# Appendix: Equilibrium germanium content of the oxide on SiGe

**Conventions.** A crystalline alloy Si$_{1-x}$Ge$_x$ touches a mixed oxide Si$_{1-y}$Ge$_y$O$_2$. Here $x$ is the atomic fraction of Ge in the alloy, and $y$ is the fraction of the oxide's cation sites that hold Ge, which equals the mole fraction of GeO$_2$. Temperature $T$ and total pressure are fixed. The exchange reaction is

$$\mathrm{GeO_2+Si\;\rightarrow\;SiO_2+Ge},\qquad \Delta G=g_{\mathrm{SiO_2}}+g_{\mathrm{Ge}}-g_{\mathrm{GeO_2}}-g_{\mathrm{Si}}<0 ,$$

where each $g$ is the molar Gibbs energy of the pure substance in the structure of the solution to which it belongs. The premises are that both solutions are ideal, that the alloy dissolves no oxygen, that the oxide contains no other oxidation states, and that strain and interface energies are left out of $G$.

## Problem 1. Chemical potentials in an ideal solution

The alloy holds $n_{\mathrm{Ge}}$ moles of Ge and $n_{\mathrm{Si}}$ moles of Si on one set of equivalent sites. All arrangements are equally probable, and apart from the entropy of arrangement the Gibbs energy is linear in the amounts. Find the chemical potentials of Ge and Si, and carry the result over to the oxide.

**Solution.** With $N$ sites, of which $xN$ hold Ge, the number of arrangements is

$$W=\frac{N!}{(xN)!\,[(1-x)N]!}.$$

Stirling's formula, $\ln N!=N\ln N-N$ up to terms that vanish relative to $N$ for large $N$, gives

$$\frac{\ln W}{N}\to-x\ln x-(1-x)\ln(1-x).$$

The entropy is $k_{\mathrm B}\ln W$. Its contribution to the Gibbs energy is $-T$ times this entropy, so with $n=n_{\mathrm{Ge}}+n_{\mathrm{Si}}$

$$G_{\mathrm{alloy}}=n_{\mathrm{Ge}}g_{\mathrm{Ge}}+n_{\mathrm{Si}}g_{\mathrm{Si}}+RT\left[n_{\mathrm{Ge}}\ln\frac{n_{\mathrm{Ge}}}{n}+n_{\mathrm{Si}}\ln\frac{n_{\mathrm{Si}}}{n}\right].$$

Differentiate with respect to $n_{\mathrm{Ge}}$ at fixed $n_{\mathrm{Si}}$. The bracket yields

$$\ln\frac{n_{\mathrm{Ge}}}{n}+1-\frac{n_{\mathrm{Ge}}}{n}-\frac{n_{\mathrm{Si}}}{n}=\ln x .$$

The derivative with respect to $n_{\mathrm{Si}}$ follows by exchange of the labels. Hence

$$\mu_{\mathrm{Ge}}=g_{\mathrm{Ge}}+RT\ln x,\qquad \mu_{\mathrm{Si}}=g_{\mathrm{Si}}+RT\ln(1-x).$$

In the oxide, Ge and Si share the cation sites, one site per formula unit. The same count gives

$$\mu_{\mathrm{GeO_2}}=g_{\mathrm{GeO_2}}+RT\ln y,\qquad \mu_{\mathrm{SiO_2}}=g_{\mathrm{SiO_2}}+RT\ln(1-y).$$

## Problem 2. The exchange equilibrium

Let the oxide hold $m_{\mathrm{Ge}}$ moles of GeO$_2$ and $m_{\mathrm{Si}}$ moles of SiO$_2$. The exchange reaction advances by $\xi$ moles in a closed system. Find the condition for equilibrium and show that it has one solution.

**Solution.** An advance $d\xi$ adds $d\xi$ moles to Ge in the alloy and to SiO$_2$, and removes $d\xi$ moles from Si in the alloy and from GeO$_2$. The total amounts of alloy atoms and of oxide formula units stay fixed. Therefore

$$\frac{dG}{d\xi}=\mu_{\mathrm{Ge}}+\mu_{\mathrm{SiO_2}}-\mu_{\mathrm{Si}}-\mu_{\mathrm{GeO_2}}
=\Delta G+RT\ln\frac{x(1-y)}{(1-x)\,y}.$$

A second derivative, with all amounts taken at the current $\xi$, gives

$$\frac{d^2G}{d\xi^2}=RT\left(\frac1{n_{\mathrm{Ge}}}+\frac1{n_{\mathrm{Si}}}+\frac1{m_{\mathrm{Ge}}}+\frac1{m_{\mathrm{Si}}}\right)>0 .$$

So $dG/d\xi$ rises steadily. At the lower end of the range of $\xi$, Ge in the alloy or SiO$_2$ runs out and the logarithm tends to $-\infty$. At the upper end, Si in the alloy or GeO$_2$ runs out and it tends to $+\infty$. The derivative thus has one zero, which is the minimum of $G$. Setting it to zero gives

$$\boxed{\;\frac{y}{1-y}=\frac{x}{1-x}\,\kappa,\qquad \kappa=\exp\!\left(\frac{\Delta G}{RT}\right)\;}$$

Since $\Delta G<0$, the factor $\kappa$ lies between 0 and 1. The ratio of Ge to Si in the oxide is smaller than the ratio in the alloy by this factor.

## Problem 3. How the oxide responds to the alloy composition

Solve the equilibrium condition for $y$. Show that the oxide is poorer in Ge than the alloy, and find the alloy for which half of the oxide's cations are Ge.

**Solution.** Multiplying out, $y(1-x)=\kappa x(1-y)$, so

$$y=\frac{\kappa x}{1-x+\kappa x}.$$

The difference between the two compositions is

$$x-y=\frac{x(1-x)(1-\kappa)}{1-x+\kappa x},$$

which is positive for $0<x<1$. The slope is

$$\frac{dy}{dx}=\frac{\kappa}{[1-(1-\kappa)x]^2}.$$

It grows steadily with $x$, from $\kappa$ at $x=0$ to $1/\kappa$ at $x=1$. The steepest response therefore lies at the Ge-rich end.

Putting $y=1/2$ into the equilibrium condition requires $1-x=\kappa x$, so the Si fraction of that alloy is

$$(1-x)_{1/2}=\frac{\kappa}{1+\kappa}.$$

An alloy with more Si than this carries an oxide in which SiO$_2$ is the majority component.

## Problem 4. The oxygen pressure that belongs to the equilibrium

Let O$_2$ be an ideal gas in equilibrium with both solids. Pure Si coexists with pure SiO$_2$ at the oxygen pressure $p_{\mathrm{Si}}$, and pure Ge with pure GeO$_2$ at $p_{\mathrm{Ge}}$, each substance having the structure named in the conventions. The dependence of the solids' Gibbs energies on the oxygen pressure is left out. Find the oxygen pressure $p$ over the alloy and its mixed oxide.

**Solution.** For $\mathrm{Si+O_2\rightarrow SiO_2}$, equilibrium means $\mu_{\mathrm{O_2}}=\mu_{\mathrm{SiO_2}}-\mu_{\mathrm{Si}}$. Subtracting the same relation for the pure solids leaves

$$RT\ln\frac{p}{p_{\mathrm{Si}}}=RT\ln\frac{1-y}{1-x}.$$

The Ge reaction is treated alike. Thus

$$p=p_{\mathrm{Si}}\,\frac{1-y}{1-x}=p_{\mathrm{Ge}}\,\frac{y}{x}.$$

For the pure solids, $RT\ln(p_{\mathrm{Si}}/p_{\mathrm{Ge}})=(g_{\mathrm{SiO_2}}-g_{\mathrm{Si}})-(g_{\mathrm{GeO_2}}-g_{\mathrm{Ge}})=\Delta G$, so $p_{\mathrm{Si}}/p_{\mathrm{Ge}}=\kappa$. The two expressions for $p$ then reproduce the boxed condition. To eliminate $y$, write $1-x=p_{\mathrm{Si}}(1-y)/p$ and $x=p_{\mathrm{Ge}}\,y/p$, divide by the respective pure-solid pressures and add:

$$\frac1p=\frac{1-x}{p_{\mathrm{Si}}}+\frac{x}{p_{\mathrm{Ge}}}.$$

At given $T$ and $x$, the coexistence of alloy and oxide fixes both $y$ and $p$. The oxygen pressure is not a further free variable.

## Problem 5. A sample with a finite stock of silicon

One mole of alloy atoms, with initial Si fraction $s$, takes up $r$ moles of O$_2$, where $0<r<1$. All the oxygen enters the mixed oxide, and alloy and oxide are each uniform and in mutual equilibrium. Find the amount $u$ of GeO$_2$ and the composition $y=u/r$.

**Solution.** The oxide holds $u$ moles of GeO$_2$ and $r-u$ moles of SiO$_2$. The alloy retains $1-s-u$ moles of Ge and $s-r+u$ moles of Si. The equilibrium condition becomes

$$u\,(s-r+u)=\kappa\,(r-u)(1-s-u).$$

Let $P(u)$ be the left side minus the right side. Expansion gives

$$P(u)=(1-\kappa)u^2+b\,u-\kappa r(1-s),\qquad b=s-r+\kappa(1-s+r).$$

Because $1-\kappa>0$ and $P(0)<0$, there is one positive root:

$$u=\frac{-b+\sqrt{b^2+4(1-\kappa)\kappa r(1-s)}}{2(1-\kappa)}
=\frac{2\kappa r(1-s)}{b+\sqrt{b^2+4(1-\kappa)\kappa r(1-s)}}.$$

The second form avoids the difference of nearly equal numbers when $b>0$, and the first avoids it when $b<0$. The root gives positive amounts of all four components, since

$$P(r)=rs>0,\qquad P(1-s)=(1-s)(1-r)>0,\qquad P(r-s)=-\kappa s(1-r)<0 .$$

Three consequences follow from the unexpanded condition.

- **Oxygen short of silicon, $r<s$.** The right side is below $\kappa r(1-s)$ and the left side exceeds $u(s-r)$, so $y<\kappa(1-s)/(s-r)$.
- **Oxygen matching silicon, $r=s$.** The condition reads $u^2=\kappa(s-u)(1-s-u)$, so $y<\sqrt{\kappa(1-s)/s}$.
- **Oxygen in excess of silicon, $r>s$.** The Si left in the alloy, $s-r+u$, is positive, so $y>1-s/r$ whatever the value of $\kappa$.

For $r\to0$ the alloy keeps its initial composition, and $y$ tends to the value of Problem 3 at $x=1-s$.

## Problem 6. Germanium with residual silicon

A Ge crystal contains 0.1 atomic percent of residual Si at 800 °C. The exchange free energy is assumed to be $\Delta G$ = −350 kJ/mol, so the numbers below belong to this model.

(a) Find the Ge content of the oxide in equilibrium with this composition.
(b) Find how negative $\Delta G$ must be for SiO$_2$ to be the majority component.
(c) Find the oxygen pressure relative to that over pure Si with pure SiO$_2$.
(d) Follow the oxide as a closed sample with this initial composition takes up oxygen.

**Solution.** (a) With 0 °C at 273.15 K, the temperature is $T$ = 1073.15 K, which gives $RT$ = 8.92 kJ/mol and $\kappa$ = 9.21 × 10⁻¹⁸. The ratio of Ge to Si in the alloy is $x/(1-x)$ = 999. The formula of Problem 3 yields

$y$ = 9.20 × 10⁻¹⁵.

The large Ge-to-Si ratio of the alloy raises the Ge content of the oxide, but the factor $\kappa$ outweighs it. In the model, half of the oxide's cations would be Ge when the Si fraction of the alloy had fallen to 9.21 × 10⁻¹⁸.

The assumed free energy enters through an exponential. If $\Delta G$ is less negative by an assumed 10 kJ/mol, the ratio $y/(1-y)$ is multiplied by 3.07.

(b) SiO$_2$ is the majority component when $\kappa x/(1-x)<1$, that is, when

$$\Delta G<-RT\ln\frac{x}{1-x}.$$

For this crystal the bound is −61.6 kJ/mol. The assumed $\Delta G$ lies below it. The conclusion that the oxide is mainly SiO$_2$ therefore holds for every $\Delta G$ below the bound and does not depend on the particular value chosen.

(c) Problem 4 with $p_{\mathrm{Si}}/p_{\mathrm{Ge}}=\kappa$ gives

$$\frac{p}{p_{\mathrm{Si}}}=\frac{1}{1-x+\kappa x}.$$

Its value is 1000. Dilution of Si in Ge raises the oxygen pressure of the equilibrium by this factor. Relative to pure Ge with pure GeO$_2$, the pressure is $p/p_{\mathrm{Ge}}=y/x$ = 9.21 × 10⁻¹⁵.

(d) Now $s$ is the initial Si fraction, and the value in (a) is the limit for the first trace of oxide. For finite uptake, Problem 5 gives $y$. The remaining Si fraction of the alloy follows from the boxed condition as

$$1-x=\frac{\kappa(1-y)}{y+\kappa(1-y)}.$$

| O$_2$ uptake $r$ | $r$ in moles per mole of initial alloy atoms | GeO$_2$ fraction $y$ | Si fraction left in the alloy |
|---|---|---|---|
| $s/2$ | 5.00 × 10⁻⁴ | 1.84 × 10⁻¹⁴ | 5.00 × 10⁻⁴ |
| $s$ | 0.00100 | 9.59 × 10⁻⁸ | 9.60 × 10⁻¹¹ |
| $2s$ | 0.00200 | 0.500 | 9.21 × 10⁻¹⁸ |

Between the first and second rows, $y$ grows by a factor of 5.21 × 10⁶, because the oxidation removes the Si that holds the Ge content down. In the third row the oxygen exceeds the Si stock twofold, and mass balance alone requires $y>1/2$.

All three curves of $y$ against $r/s$ climb steeply around $r=s$ and then run together, although they lie orders of magnitude apart while Si is in excess. They are drawn for the assumed $\Delta G$ and two less negative values, with the initial Si content held at 0.1 atomic percent and the temperature at 800 °C.

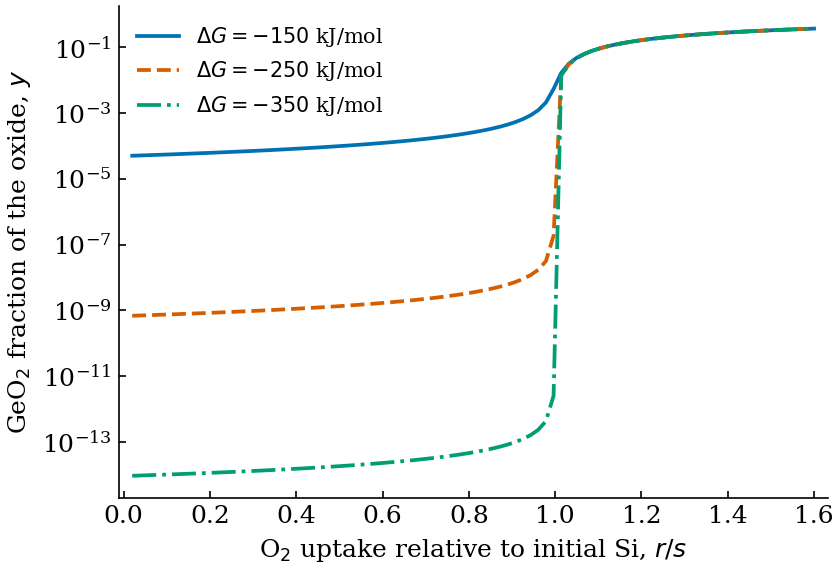

The composition in (a) thus describes an oxide in contact with an alloy that still contains the stated residual Si. In the closed sample, the Ge content of the oxide is set by the Si that remains in the alloy, and once $r>s$ the oxide must take up Ge however negative $\Delta G$ is.